Enrichment gain of vapour-phase decomposition with droplet collection

Model and conventions

A flat wafer carries c atoms of a contaminant per unit area. An X-ray fluorescence detector views a patch of area Ad on the wafer and counts photons in an energy window around one line of that element. A direct measurement counts on the wafer as it is. An enriched measurement puts three steps before the counting. A vapour decomposes the surface oxide and frees the contaminant, a droplet is led over an area Aw and takes up freed atoms, and the droplet is dried to a residue under the detector. The first two steps are called vapour-phase decomposition and droplet collection.

The problems use four premises.

P1. Each contaminant atom inside the view gives the same mean count rate s, called the sensitivity, whatever its position and however many other atoms are present. Atoms outside the view give no counts.

P2. A blank, meaning a wafer free of the contaminant that goes through the same procedure, gives background counts at a mean rate b. This mean is known beforehand, so subtracting it adds no scatter. All counts follow Poisson statistics, and separate counts are independent.

P3. The net count in a time t is the recorded count minus bt. The detection limit is the amount of contaminant whose mean net count equals k standard deviations of the blank count. The same k is used for every measurement.

P4. Before collection the contamination is uniform, unless a problem says otherwise. The viewed patch lies within Aw.

Problem 1. What does the detector count?

Find the mean net count S of a direct measurement that lasts a time t.

Solution. The view contains N = c Ad atoms. By P1 each of them adds st counts on average, so

S = s t N = s t c Ad.   (1)

Pause and predict: the atoms inside the view are pushed together into one small spot, still inside the view. Does S change?

It does not, because s, t and N are all as before. The count depends on the number of atoms in the view. To raise it at fixed s and t, atoms have to be brought in from outside the view.

Problem 2. The direct detection limit

Find the standard deviation of the blank count. From it find the number of atoms Nmin at the detection limit and the areal detection limit L of the direct measurement.

Solution. The blank count n has the mean B = bt and the Poisson distribution

P(n) = exp(−B) Bⁿ/n!,   n = 0, 1, 2, …

Let ⟨ ⟩ denote the average over this distribution. In the sum for ⟨n⟩, the factor n cancels against n! and leaves B times the sum of all probabilities, so ⟨n⟩ = B. In the same way the factor n(n − 1) gives ⟨n(n − 1)⟩ = B². The variance is therefore

⟨n²⟩ − ⟨n⟩² = (B² + B) − B² = B,

and the standard deviation is √(bt).

Pause and predict: the signal grows as t and the scatter of the blank as √t. What does a fourfold counting time do to the limit?

By P3 and equation (1), the limit is reached when s t Nmin = k√(bt). Hence

Nmin = (k/s) √(b/t).   (2)

A fourfold time halves the limit. In the direct measurement these Nmin atoms come from the area Ad, so

L = Nmin/Ad = k √(b/t)/(s Ad).   (3)

Problem 3. The enrichment gain

The droplet collects a fraction η of the atoms on Aw, with 0 < η ≤ 1, and is dried wholly inside the view. The values of s, b and t are the same as in the direct measurement. Count the collected atoms alone; Problem 5 adds those left behind. Find the new areal limit L′, referred to the density c that the wafer had before collection.

Pause and predict: which of the two limits, Nmin or L, stays the same when the droplet is used?

Solution. Equation (2) contains k, s, b and t, and none of them has changed. The detector therefore needs the same number Nmin as before. What changes is the area that supplies those atoms.

The area Aw held c Aw atoms. The residue holds η c Aw of them, all in the view, and gives the mean net count

S′ = s t η c Aw.   (4)

The limit is reached when η L′ Aw = Nmin. Equation (3) gives Nmin = L Ad, so

L′ = L Ad/(η Aw).   (5)

Define the enrichment gain as G = L/L′. Then

G = η Aw/Ad.   (6)

Dividing (4) by (1) gives S′/S = G as well: the limit falls by the factor by which the signal rises. The quantities k, s, b and t have cancelled. The limit is lowered if η Aw > Ad, that is, if the residue holds more atoms than the view held at the start.

Pause and predict: what does the residue measure if the contamination is not uniform?

If the same fraction η is collected from every part of Aw, the residue holds η ∫c dA atoms, with the integral taken over Aw. This equals η Aw times the mean density. Equation (5) then gives the limit for the mean density over Aw. Two wafers with the same total number of atoms on Aw give the same mean count, however differently the atoms were placed.

Problem 4. Can more counting give the same gain?

(a) How long must a direct measurement last to reach L′?

(b) Suppose that Aw is divided into M = Aw/Ad views without overlap. Each is counted directly for a time t, and the counts are added. Find the limit of this sum.

Solution. (a) By (3) the direct limit is proportional to 1/√t. Lowering it by the factor G takes the time

t* = G² t.   (7)

(b) Pause and predict: the sum contains the signal of every atom on Aw, just as a residue with η = 1 does. Is its gain also M?

The summed signal is M s t c Ad. The variances of independent counts add, so the summed blank has the variance Mbt. The limit follows from

M s t c Ad = k √(Mbt),

which gives c = L/√M. The gain is √M, and it takes the total time Mt.

The sum gathers the background of M views together with their signal. The droplet brings the atoms of ηM views over the background of one view, so its gain is ηM, reached in the counting time t.

Problem 5. Changing the conditions

Starting each time from Problem 3, find the gain in three cases.

(a) The uncollected atoms stay evenly spread over Aw, and those inside the view are counted too.

(b) A fraction f of the residue lies inside the view, and the measurement on the residue has the sensitivity s′ and the background rate b′.

(c) The reagents add a fixed, known number N₀ of contaminant atoms to every residue, including that of the blank.

Solution. (a) The surface keeps the density (1 − η)c. The view now holds η c Aw + (1 − η) c Ad atoms. Dividing by the original number c Ad gives the gain

G₁ = G + 1 − η.   (8)

The atoms left behind add less than 1 to the gain, and their relative contribution is (1 − η)/G. For Aw = Ad, equation (8) gives G₁ = 1 for any η. This agrees with Problem 1, since atoms have then been moved within the view and none has been brought in.

(b) Pause and predict: which costs more, halving the sensitivity or doubling the background?

The signal is s′ t f η c Aw, and the standard deviation of the blank is √(b′t). By P3 the limit is

L″ = k √(b′/t)/(s′ f η Aw).

Dividing (3) by this expression gives

G₂ = L/L″ = G f (s′/s) √(b/b′).   (9)

Halving the sensitivity divides the gain by 2, while doubling the background divides it by √2, so the loss of sensitivity costs more. With f = 1, s′ = s and b′ = b, which are the conditions of Problem 3, equation (9) returns to (6).

(c) The added atoms raise the mean rate of the blank to b′ = b + sN₀. Equation (9) with f = 1 and s′ = s gives

G₃ = G/√(1 + sN₀/b).   (10)

The gain is halved at N₀ = 3b/s. Subtracting the known mean count of the added atoms does not remove their Poisson scatter.

Problem 6. Finding the collected fraction

A first collection gives the mean net count S₁. Its residue is removed, and a second collection over the same area gives S₂. Assume that the second collection takes the same fraction η of the atoms that remain, and that both residues are counted under the conditions of Problem 3. Find η and c.

Pause and predict: must the sensitivity be known to find η?

Solution. The first residue holds η c Aw atoms and leaves (1 − η) c Aw on the wafer. The second holds η(1 − η) c Aw. Hence

S₁ = s t η c Aw,   S₂ = (1 − η) S₁.

The sensitivity cancels in the ratio, and

η = 1 − S₂/S₁.   (11)

The density does require s. Putting (11) into the expression for S₁ gives

c = S₁/(s t η Aw) = S₁²/[s t Aw (S₁ − S₂)].   (12)

Problem 7. Fe on a 300 mm silicon wafer

The droplet is led over the whole front face of a Si wafer, taken as a disc of diameter D = 300 mm. The detector views Ad = 0.5 cm². Each count lasts t = 1000 s, and k = 3. For a model instrument, assume a sensitivity of s = 10⁻¹¹ counts per second per Fe atom and a background of b = 0.4 counts per second. Two successive collections give the made-up net readings S₁ = 9000 and S₂ = 900, which are to be taken as the mean counts. The limits and densities found below belong to this model.

(a) Find the direct limit.

(b) Find η, the gain and the enriched limit.

(c) Find the Fe density on the wafer and compare it with both limits.

(d) Compare the gain with that of more counting.

(e) Evaluate the three cases of Problem 5. For the second, assume f = 0.5, s′/s = 0.8 and b′/b = 4.

Solution. (a) The blank has the mean B = 400 counts and the standard deviation 20 counts. The limit therefore corresponds to a net count of 60. Equations (2) and (3) give

Nmin = 6.00 × 10⁹ atoms,   L = 1.20 × 10¹⁰ atoms/cm².

(b) The collected area is Aw = πD²/4 = 707 cm², so Aw/Ad = 1414.

Pause and predict: can the gain of equation (6) exceed this ratio?

It cannot, because η ≤ 1. Equation (11) gives η = 0.90, and equations (6) and (5) then give

G = 1272,   L′ = 9.43 × 10⁶ atoms/cm².

(c) Equation (12) gives c = 1.41 × 10⁹ atoms/cm². By (1), a direct measurement on this wafer would have a mean net count of 7.07, below the 60 counts that define the limit. The density thus lies below L, yet it is 150 times L′.

(d) By (7), a direct measurement would need t* = 1.62 × 10⁹ s to reach L′. Adding direct counts over the whole wafer, as in Problem 4(b), would take 1.41 × 10⁶ s and give a gain of √M = 37.6. The residue gives the gain 1272 in 1000 s of counting.

(e) By (8), Fe left behind inside the view raises the gain by the relative amount (1 − η)/G = 7.86 × 10⁻⁵. With the assumed changes in position, sensitivity and background, equation (9) gives G₂ = 254 and a limit of 4.72 × 10⁷ atoms/cm². By (10), the gain would be halved if the reagents added 1.20 × 10¹¹ Fe atoms to each residue.

The comparison of gains in (d) and (e) extends to other collected areas: the plot shows G, G₂ and the gain √M of added direct counts against M = Aw/Ad, with η = 0.90 and, for G₂, f = 0.5, s′/s = 0.8 and b′/b = 4. Both droplet gains grow in proportion to M, so the changed conditions cost a fixed factor, while added counts gain only as √M although they take the total time Mt. For the whole wafer, at M = 1414, the three curves reach G = 1272, G₂ = 254 and √M = 37.6.

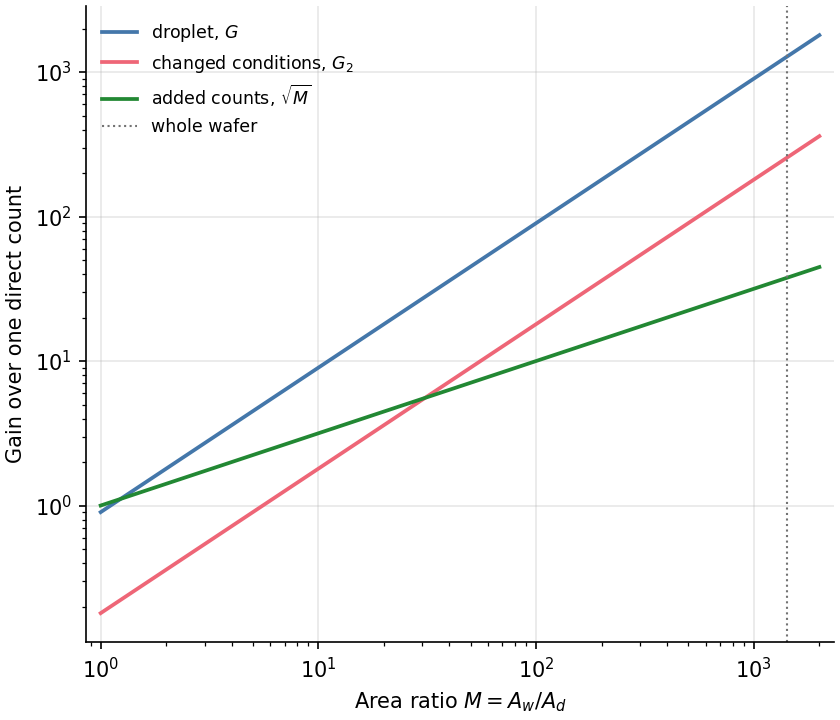

With the residue wholly inside the view and with unchanged sensitivity and background, collecting the fraction 0.90 of the Fe on the 300 mm wafer into the 0.5 cm² view lowers the model's detection limit from 1.20 × 10¹⁰ to 9.43 × 10⁶ atoms/cm², by the factor η Aw/Ad = 1272.